# Choosing a toughness for a peeling film

A film of thickness $h$, under uniform residual tension $\sigma$, is bonded to a deep substrate with the same isotropic elastic constants. A crack enters along the interface from the film's free edge, and the film behind it contracts. Whether peeling continues depends on the energy released and on the interface toughness, which can vary with the mix of shear and opening. Plane-strain elasticity lets us follow the film's load to the crack tip.

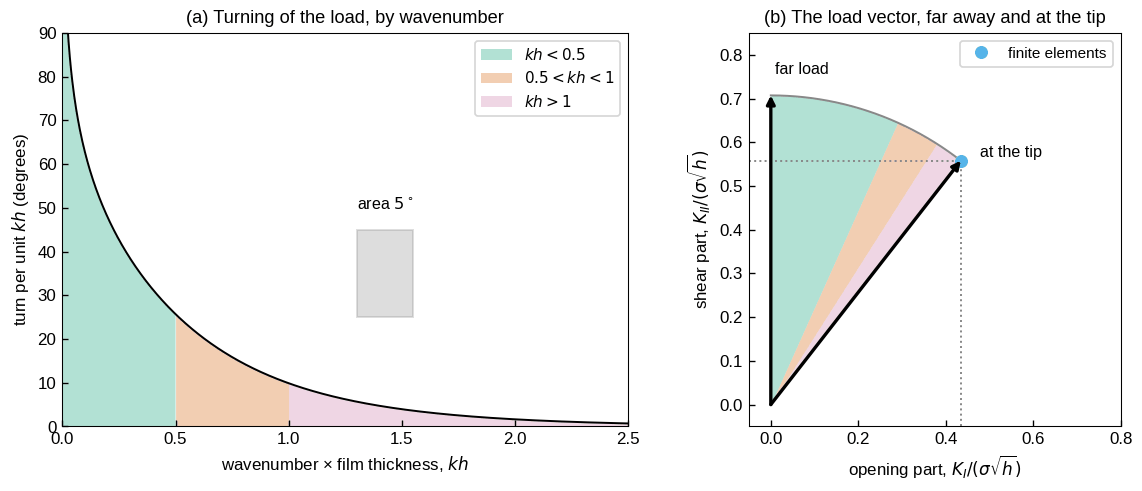

## From film to tip

The load starts as the vertical arrow in (b), pure shear. The film's free surface turns it toward opening but leaves its length unchanged. In (a), area is angle, and the colours sort the turn by wavenumber $k$, not by position along the film. The teal area exceeds the other two combined, so most of the turn comes from wavelengths above $4\pi h$, about 13 film thicknesses.

## Matching the test

The energy release is proportional to $K_I^2+K_{II}^2$. Square the tip's shear coordinate, marked by the horizontal dotted line, and divide by the arrow's squared length, 0.5: shear supplies a little over 60% of the energy release. A toughness measured in nearly pure opening may therefore misjudge this film; the relevant test loads the interface along the slanted arrow.